# White-noise disorder in one dimension: Airy solution and band-edge scaling

**Conventions.** The Hamiltonian is

$$H=-\frac{d^2}{dx^2}+V(x),\qquad \langle V\rangle=0,\qquad \langle V(x)V(x')\rangle=2D\,\delta(x-x'),$$

with $V$ Gaussian and $D>0$. Energies have the unit length$^{-2}$ and $D$ has the unit length$^{-3}$. $N(E)$ is the number of eigenvalues below $E$ per unit length. The Lyapunov exponent $\gamma(E)$ is the growth rate of $\ln|\psi|$ for a solution started at one end, and $\xi=1/\gamma$ is the localisation length of the amplitude.

## Problem 1: Riccati variable and stationary density

Derive the stationary distribution $P(z)$ of $z=\psi'/\psi$ and relate its current to $N(E)$.

**Solution.** From $\psi''=(V-E)\psi$ follows

$$z'=-(z^2+E)+V(x).$$

The noise is additive and has variance $2D\,dx$ in a step $dx$, so the Fokker–Planck equation is

$$\frac{\partial P}{\partial x}=\frac{\partial}{\partial z}\left[(z^2+E)P+D\frac{\partial P}{\partial z}\right].$$

At a node of $\psi$, $z$ leaves at $-\infty$ and re-enters at $+\infty$. The stationary current towards negative $z$ is therefore the number of nodes per unit length. By Sturm's oscillation theorem this number is $N(E)$, hence

$$D P'+(z^2+E)P=N .$$

With $\Phi(z)=z^3/3+Ez$ one solution is

$$P(z)=\frac ND\int_{-\infty}^{z}e^{-[\Phi(z)-\Phi(u)]/D}\,du .$$

Setting $u=z-s$ turns it into

$$P(z)=\frac ND\int_0^\infty \exp\left\{-\frac1D\left[s\left(z-\frac s2\right)^2+\frac{s^3}{12}+Es\right]\right\}ds .$$

The identity

$$s\left(z-\frac s2\right)^2+\frac{s^3}{12}=\frac{sz^2}{4}+\frac{s(3z-2s)^2}{12}$$

gives $P\le N/(z^2/4+E)$ when $z^2/4+E>0$, so this solution vanishes at both ends. Any other solution contains a multiple of $e^{-\Phi/D}$, which diverges for $z\to-\infty$ and cannot be normalised.

## Problem 2: Normalisation

Reduce the condition $\int P\,dz=1$ to a single integral.

**Solution.** The integrand is positive, so the order of integration may be exchanged. The $z$ integral is Gaussian and equals $\sqrt{\pi D/s}$. Thus

$$\frac1{N(E)}=\sqrt{\frac{\pi}{D}}\int_0^\infty s^{-1/2}\exp\left[-\frac1D\left(\frac{s^3}{12}+Es\right)\right]ds .$$

With $s=D^{1/3}\tau$ and $y=-E/D^{2/3}$,

$$\frac1N=\frac{\sqrt\pi}{D^{1/3}}f(y),\qquad f(y)=\int_0^\infty \tau^{-1/2}e^{y\tau-\tau^3/12}\,d\tau .$$

## Problem 3: Airy functions and the tail

Express $f$ by Airy functions and find $N(E)$ far above and far below $E=0$.

**Solution.** Differentiation under the integral gives

$$f'''-4yf'-2f=\int_0^\infty\frac{d}{d\tau}\left[-4\tau^{1/2}e^{y\tau-\tau^3/12}\right]d\tau=0 .$$

If $u$ and $v$ solve Airy's equation $u''=yu$, then $w=uv$ obeys the same equation, $w'''=4yw'+2w$. Its solution space is spanned by $\mathrm{Ai}^2$, $\mathrm{Ai}\,\mathrm{Bi}$ and $\mathrm{Bi}^2$.

For $y\to-\infty$, the substitution $\tau\to\tau/|y|$ gives $f\sim\sqrt{\pi/|y|}$, without oscillation. In the same limit

$$\mathrm{Ai}\sim\frac{\sin\theta}{\sqrt\pi|y|^{1/4}},\qquad \mathrm{Bi}\sim\frac{\cos\theta}{\sqrt\pi|y|^{1/4}},\qquad \theta=\frac23|y|^{3/2}+\frac\pi4 .$$

The oscillating terms cancel if the two squares have equal coefficients and the mixed product is absent. The amplitude then fixes $f=\pi^{3/2}(\mathrm{Ai}^2+\mathrm{Bi}^2)$, and

$$\boxed{N(E)=\frac{D^{1/3}}{\pi^2\left[\mathrm{Ai}^2(y)+\mathrm{Bi}^2(y)\right]},\qquad y=-\frac{E}{D^{2/3}}}$$

For $E\to+\infty$ this becomes the free result $\sqrt E/\pi$. For $E\to-\infty$, $\mathrm{Ai}$ decays and $\mathrm{Bi}^2\sim e^{4y^{3/2}/3}/(\pi\sqrt y)$, so

$$N(E)\sim\frac{\sqrt{|E|}}{\pi}\exp\left(-\frac{4|E|^{3/2}}{3D}\right).$$

The Airy form of $N(E)$ is compared here with the free result, which is $\sqrt E/\pi$ for $E>0$ and zero below, both in scaled units in which $D$ drops out. Disorder replaces the sharp edge by a smooth rise that begins at negative energies and reaches $N=$ 0.201 $D^{1/3}$ at $E=0$. Above the edge the two curves soon run together.

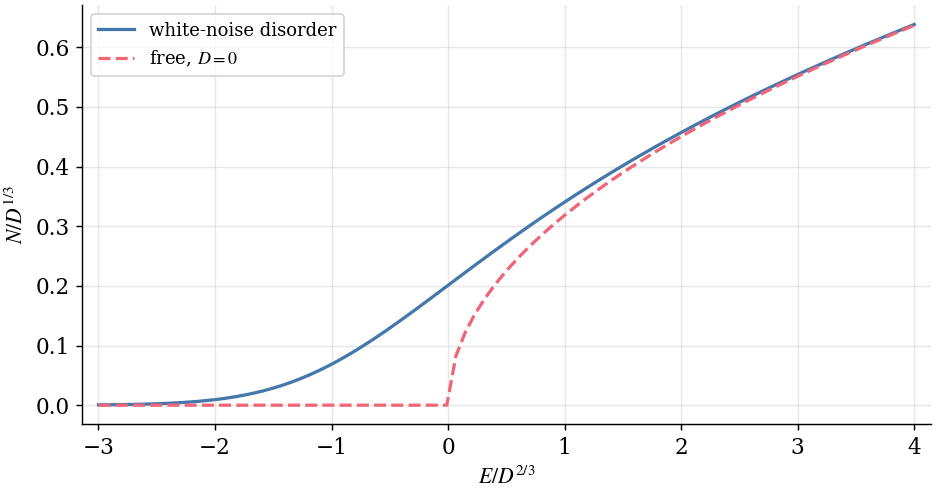

## Problem 4: Lyapunov exponent

Show that $\gamma=\tfrac D2\,d\ln N/dE$ and evaluate it at $E=0$.

**Solution.** Since $z=(\ln|\psi|)'$, $\gamma$ is the mean of $z$. Near a node $\psi$ is linear to leading order, so the cuts $z=\pm R$ lie at equal $|\psi|$ as $R\to\infty$. The mean is therefore the limit of $\int_{-R}^{R}zP\,dz$.

Write $z=s/2+(z-s/2)$ in the integral for $P$. The second part integrates, at fixed $s$, to

$$\frac{D}{2s}\left[e^{-s(R+s/2)^2/D}-e^{-s(R-s/2)^2/D}\right].$$

The two exponents differ by $2Rs^2/D$. With the identity of Problem 1, the contribution of this part to the mean is at most

$$\frac{NR}{D}\int_0^\infty s\,e^{-(R^2/4+E)s/D}\,ds=\frac{NRD}{(R^2/4+E)^2}$$

in modulus, which vanishes for $R\to\infty$. The first part leaves

$$\gamma=\frac N2\sqrt{\frac\pi D}\int_0^\infty s^{1/2}\exp\left[-\frac1D\left(\frac{s^3}{12}+Es\right)\right]ds=-\frac{DN}{2}\frac{d}{dE}\frac1N=\frac D2\frac{d\ln N}{dE}.$$

Inserting the Airy form gives

$$\gamma(E)=D^{1/3}\,\frac{\mathrm{Ai}(y)\mathrm{Ai}'(y)+\mathrm{Bi}(y)\mathrm{Bi}'(y)}{\mathrm{Ai}^2(y)+\mathrm{Bi}^2(y)} .$$

At $E=0$ the integrals for $\gamma$ and $1/N$ are gamma functions, and

$$\gamma(0)=c_0D^{1/3},\qquad c_0=\frac{12^{1/3}\sqrt\pi}{2\,\Gamma(1/6)} .$$

The coefficient is $c_0=$ 0.3645.

## Problem 5: Edge of a lattice band

A chain has hopping $-t$ with $t>0$ and independent, identically distributed site energies $u_n$ of mean zero and variance $\sigma^2$. Find $\gamma$ per site at the clean band edge $\mathcal E=-2t$ for $\sigma/t\to0$.

**Solution.** With $v_n=u_n/t$ and $\delta=(\mathcal E+2t)/t$, the equation $-t(\psi_{n+1}+\psi_{n-1})+u_n\psi_n=\mathcal E\psi_n$ reads

$$\psi_{n+1}-2\psi_n+\psi_{n-1}=(v_n-\delta)\psi_n .$$

Join the values $\psi_n$ by straight lines. The resulting function solves $\psi''=\sum_n(v_n-\delta)\,\delta(x-n)\,\psi$, where $\delta(x-n)$ is the Dirac function and $x$ is measured in sites.

Define $D=\sigma^2/(2t^2)$ and $X=D^{1/3}x$. In the variable $X$ each kick has strength $D^{-1/3}(v_n-\delta)$, and there are $D^{-1/3}$ kicks per unit of $X$. Their sum per unit of $X$ has variance $D^{-1}\sigma^2/t^2=2$ and mean $-\delta/D^{2/3}=y$. For $\sigma/t\to0$ at fixed $y$, the central limit theorem turns the summed kicks into Brownian motion with drift, which is the white-noise problem with unit $D$. To leading order, at $\delta=0$,

$$\gamma(-2t)=c_1\left(\frac\sigma t\right)^{2/3},\qquad c_1=2^{-1/3}c_0 ,$$

with $c_1=$ 0.2893. The substitution $\psi_n\to(-1)^n\psi_n$ maps $\mathcal E\to-\mathcal E$ and $u_n\to-u_n$, so the edge $+2t$ has the same coefficient.

## Problem 6: Electron in a semiconductor nanowire channel

A model nanowire has one occupied subband with an assumed effective mass $m=$ 0.2 $m_e$. Its potential $U(X)$, with $X$ now the physical coordinate, has an assumed root-mean-square value $U_0=$ 4 meV and the assumed correlator $U_0^2e^{-|X|/\ell}$ with $\ell=$ 1 nm. Replace the correlator by a delta function of equal area. Find the localisation length and the mean number of orbital states below a given energy in a segment of 1000 nm of a long wire.

**Solution.** The area of the correlator is $S=2U_0^2\ell$. Multiplying the Schrödinger equation by $2m/\hbar^2$ gives

$$E=\frac{2m\varepsilon}{\hbar^2},\qquad 2D=\left(\frac{2m}{\hbar^2}\right)^2S,\qquad D=\frac{2m^2S}{\hbar^4},$$

where $\varepsilon$ is the energy measured from the clean subband edge. The disorder length and energy are

- $D^{-1/3}=$ 13.1 nm,
- $\hbar^2D^{2/3}/(2m)=$ 1.10 meV.

The assumed $\ell$ is less than a tenth of $D^{-1/3}$. The formulas of Problems 3 and 4 give for this model:

| $\varepsilon$ (meV) | $\xi$ (nm) | mean number of states below $\varepsilon$ |
|---|---|---|
| −3 | 8.56 | 0.0955 |
| 0 | 36.0 | 15.3 |
| +3 | 148 | 40.2 |

The localisation length increases from row to row. At the edge

$$\xi(0)=\frac1{c_0}\left(\frac{\hbar^4}{4m^2U_0^2\ell}\right)^{1/3},$$

so within the white-noise model it scales as $U_0^{-2/3}$.

The lattice formula gives the same length. On a grid of spacing $a$, $t=\hbar^2/(2ma^2)$ and $\sigma^2=S/a$, hence $\sigma^2/(2t^2)=Da^3$. For $Da^3\to0$ the exponent per site is $c_0D^{1/3}a$, and division by $a$ returns $\gamma(0)=c_0D^{1/3}$.